# Bargmann–Fock representation of the harmonic oscillator

## Statement

Let $\xi$ be the dimensionless coordinate of an oscillator of angular frequency $\omega$, with

$$a=\frac{1}{\sqrt2}\left(\xi+\frac{d}{d\xi}\right),\qquad a^\dagger=\frac{1}{\sqrt2}\left(\xi-\frac{d}{d\xi}\right),\qquad H=\hbar\omega\left(a^\dagger a+\tfrac12\right).$$

Inner products are antilinear in the first argument, a star denotes complex conjugation, and $d^2z=d(\mathrm{Re}\,z)\,d(\mathrm{Im}\,z)$. Let $\mathcal F$ be the space of entire functions with finite norm from

$$\langle g,f\rangle=\int_{\mathbb C} g(z)^*f(z)\,e^{-|z|^2}\,\frac{d^2z}{\pi}.$$

**1. Map.** The transform

$$f(z)=\int_{-\infty}^{\infty}A(z,\xi)\,\psi(\xi)\,d\xi,\qquad A(z,\xi)=\pi^{-1/4}\exp\left(-\frac{z^2}{2}+\sqrt2\,z\xi-\frac{\xi^2}{2}\right),$$

is unitary from $L^2(\mathbb R)$ onto $\mathcal F$.

**2. Fock states and operators.** The Fock state $|n\rangle$ becomes $u_n(z)=z^n/\sqrt{n!}$. On finite combinations of Fock states, $a^\dagger$ becomes multiplication by $z$, $a$ becomes $d/dz$, and $H$ becomes $\hbar\omega(z\,d/dz+\tfrac12)$.

**3. Reproducing kernel.** For every $f\in\mathcal F$,

$$f(z)=\int_{\mathbb C}e^{zw^*}f(w)\,e^{-|w|^2}\,\frac{d^2w}{\pi}.$$

**4. Husimi density.** With $a|\alpha\rangle=\alpha|\alpha\rangle$ and $\langle\alpha|\alpha\rangle=1$, a normalised state has

$$Q(\alpha)=\frac{|\langle\alpha|\psi\rangle|^2}{\pi}=\frac{e^{-|\alpha|^2}}{\pi}\,|f(\alpha^*)|^2 .$$

The argument of $f$ is the conjugate of the coherent amplitude.

## Proof

**Basis of $\mathcal F$.** In polar coordinates the angular integral of $z^{*m}z^n$ vanishes for $m\ne n$. For $m=n$ the radial integral gives

$$\int_0^\infty 2\rho^{2n+1}e^{-\rho^2}\,d\rho=n!,$$

so the $u_n$ are orthonormal. Write an entire function as $f=\sum_n c_nu_n$. Integrating $|f|^2e^{-|z|^2}/\pi$ over a disc removes the cross terms, and letting the radius grow gives $\|f\|^2=\sum_n|c_n|^2$ by monotone convergence. Conversely, if this sum is finite, the Cauchy–Schwarz inequality bounds the series by $\|f\|e^{|z|^2/2}$ and makes it converge uniformly on every disc, so $f$ is entire. Thus the $u_n$ form an orthonormal basis of $\mathcal F$.

**Map.** The normalised oscillator functions

$$\psi_n(\xi)=\frac{H_n(\xi)\,e^{-\xi^2/2}}{\pi^{1/4}\sqrt{2^n n!}}$$

form an orthonormal basis of $L^2(\mathbb R)$. The generating function $\sum_n H_n(\xi)t^n/n!=e^{2\xi t-t^2}$ at $t=z/\sqrt2$ gives

$$\sum_{n=0}^{\infty}u_n(z)\,\psi_n(\xi)=A(z,\xi).$$

For fixed $z$ the coefficients $u_n(z)$ are square-summable, so the series also converges in $L^2(\mathbb R)$. Integration against $\psi_n$ therefore gives $u_n(z)$. One orthonormal basis is carried onto another, which proves unitarity.

**Operators.** Differentiation and multiplication give $du_n/dz=\sqrt n\,u_{n-1}$ and $zu_n=\sqrt{n+1}\,u_{n+1}$. These are the actions of $a$ and $a^\dagger$ on $|n\rangle$.

**Kernel.** The expansion coefficients are $c_n=\langle u_n,f\rangle$. Substituting them into $f(z)=\sum_n c_nu_n(z)$ and using $\sum_n u_n(z)u_n(w)^*=e^{zw^*}$ gives statement 3.

**Husimi density.** From $|\alpha\rangle=e^{-|\alpha|^2/2}\sum_n u_n(\alpha)|n\rangle$ follows $\langle\alpha|\psi\rangle=e^{-|\alpha|^2/2}\sum_n c_nu_n(\alpha^*)=e^{-|\alpha|^2/2}f(\alpha^*)$. Its squared modulus gives statement 4. ∎

## Inverse problem: a niobium resonator mode

A microwave mode of a patterned niobium film on a chip is modelled as one lossless oscillator. Its state is taken to be

$$|\psi\rangle=\sqrt{1-p}\,|0\rangle+e^{i\varphi}\sqrt p\,|1\rangle,\qquad 0<p<1 .$$

Phases refer to the frame rotating at $\omega$, in which this state is constant. A displacement by $-\alpha$ followed by a test for zero photons has success probability $P(\alpha)=|\langle\alpha|\psi\rangle|^2=\pi Q(\alpha)$.

The following readings were made for this exercise and rounded. They are taken at $|\alpha|=r=$ 0.7, with independent errors of equal standard deviation $\sigma=$ 0.01. The last column is calculated from the estimates below.

| Reading | $\alpha$ | Measured $P$ | Calculated $P$ |
|---|---|---|---|
| $P_1$ | $r$ | 0.775 | 0.773 |
| $P_2$ | $-r$ | 0.270 | 0.266 |
| $P_3$ | $ir$ | 0.815 | 0.819 |
| $P_4$ | $-ir$ | 0.217 | 0.219 |

Find $p$, $\varphi$ and the zero of the Husimi density, with their standard errors.

### Answer

Define $S=P_1+P_2+P_3+P_4$, $X=P_1-P_2$, $Y=P_3-P_4$ and $D=\sqrt{X^2+Y^2}$. For $r\ne1$ and $D>0$,

$$p=\frac{1-e^{r^2}S/4}{1-r^2},\qquad \cos\varphi=\frac XD,\quad \sin\varphi=\frac YD,$$

$$\sigma_p=\frac{e^{r^2}\sigma}{2|1-r^2|},\qquad \sigma_\varphi=\frac{\sqrt2\,\sigma}{D}.$$

The error of $\varphi$ is of first order in $\sigma$. The data give

- $p=$ 0.299 ± 0.016;
- $\varphi=$ 0.870 ± 0.018 rad;
- a Husimi zero at distance $|\alpha_0|=$ 1.53 ± 0.06 from the origin, in the direction $\varphi+\pi$.

### Derivation

**Inversion.** The state has $f(z)=\sqrt{1-p}+e^{i\varphi}\sqrt p\,z$. Statement 4 gives, for $\alpha=re^{i\theta}$,

$$P(\alpha)=e^{-r^2}\left[1-(1-r^2)p+2r\sqrt{p(1-p)}\cos(\varphi-\theta)\right].$$

The four angles $\theta=0,\pi,\pi/2,-\pi/2$ yield

$$S=4e^{-r^2}\left[1-(1-r^2)p\right],$$

$$X=4re^{-r^2}\sqrt{p(1-p)}\cos\varphi,\qquad Y=4re^{-r^2}\sqrt{p(1-p)}\sin\varphi .$$

Solving for $p$ and $\varphi$ gives the stated formulas. At $r=1$ the sum $S$ does not depend on $p$, which is why that radius is excluded.

**Errors.** The variance of $S$ is $4\sigma^2$, and $p$ is linear in $S$; this gives $\sigma_p$. The differences $X$ and $Y$ are uncorrelated, each with variance $2\sigma^2$. To first order,

$$\delta\varphi=\frac{X\,\delta Y-Y\,\delta X}{D^2},$$

whose variance is $2\sigma^2/D^2$. Because $S$ is uncorrelated with $X$ and $Y$, the errors of $p$ and $\varphi$ are uncorrelated to this order.

How does the choice of radius below $r=1$ affect the two errors? The figure shows $\sigma_p$ and $\sigma_\varphi$ against $r$ for fixed $\sigma=$ 0.01 and $p=$ 0.299, with $D=4re^{-r^2}\sqrt{p(1-p)}$ taken from the model. The error of $p$ rises ever more steeply towards $r=1$, whereas that of $\varphi$ is large at small $r$ and has a shallow minimum close to the radius of the readings, $r=$ 0.7.

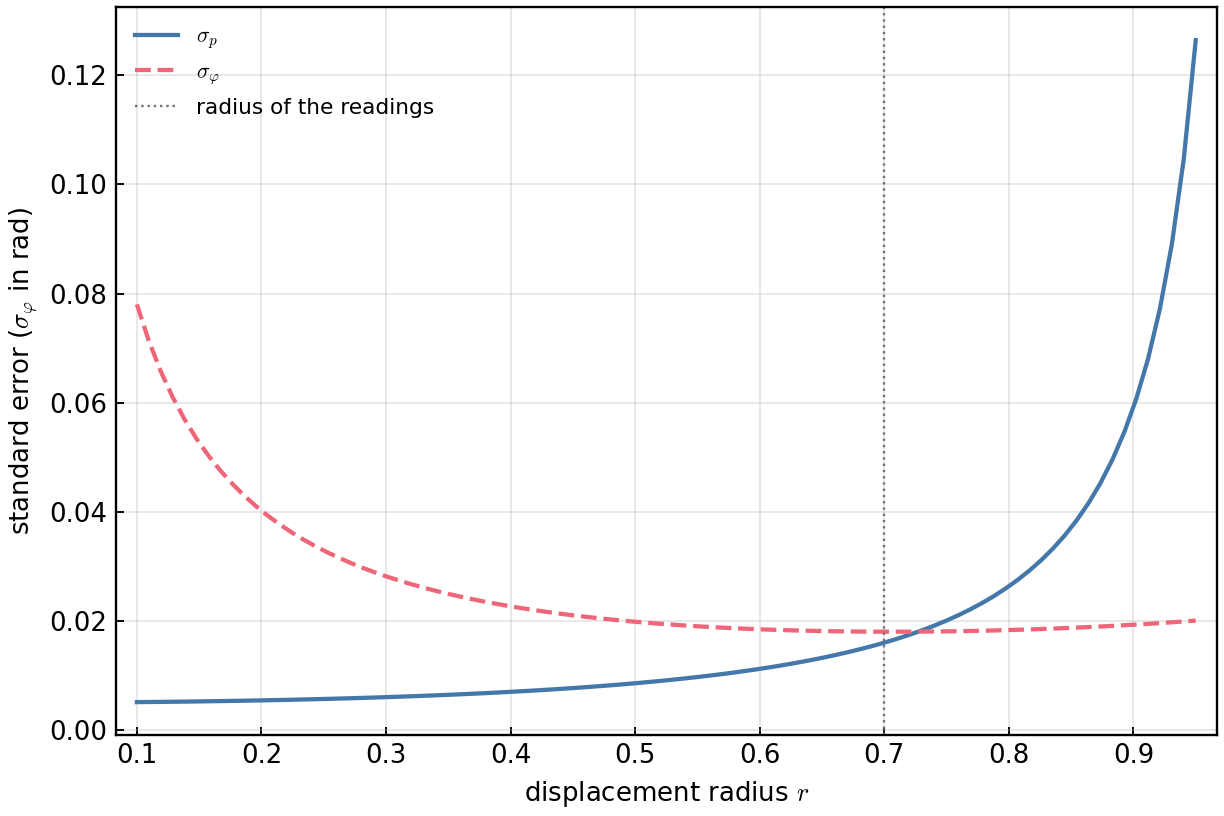

**Zero.** The condition $f(\alpha_0^*)=0$ gives

$$\alpha_0=-\sqrt{\frac{1-p}{p}}\,e^{i\varphi},\qquad \sigma_{|\alpha_0|}=\frac{\sigma_p}{2p^{3/2}\sqrt{1-p}},$$

the second formula following from the derivative of $|\alpha_0|$ with respect to $p$.

**Consistency.** Four readings and two parameters leave two constraints. The model requires both

$$T=P_1+P_2-P_3-P_4,\qquad \Delta=\frac{e^{r^2}D}{4r}-\sqrt{p(1-p)}$$

to vanish when the data are free of error. Their standard errors, the second to first order, are

$$\sigma_T=2\sigma,\qquad \sigma_\Delta^2=\frac{e^{2r^2}\sigma^2}{8r^2}+\frac{(1-2p)^2\sigma_p^2}{4p(1-p)} .$$

The readings give $T=$ 0.013 ± 0.020 and $\Delta=$ -0.0015 ± 0.0108. Both agree with zero within one standard error, so these two checks do not contradict the assumed superposition.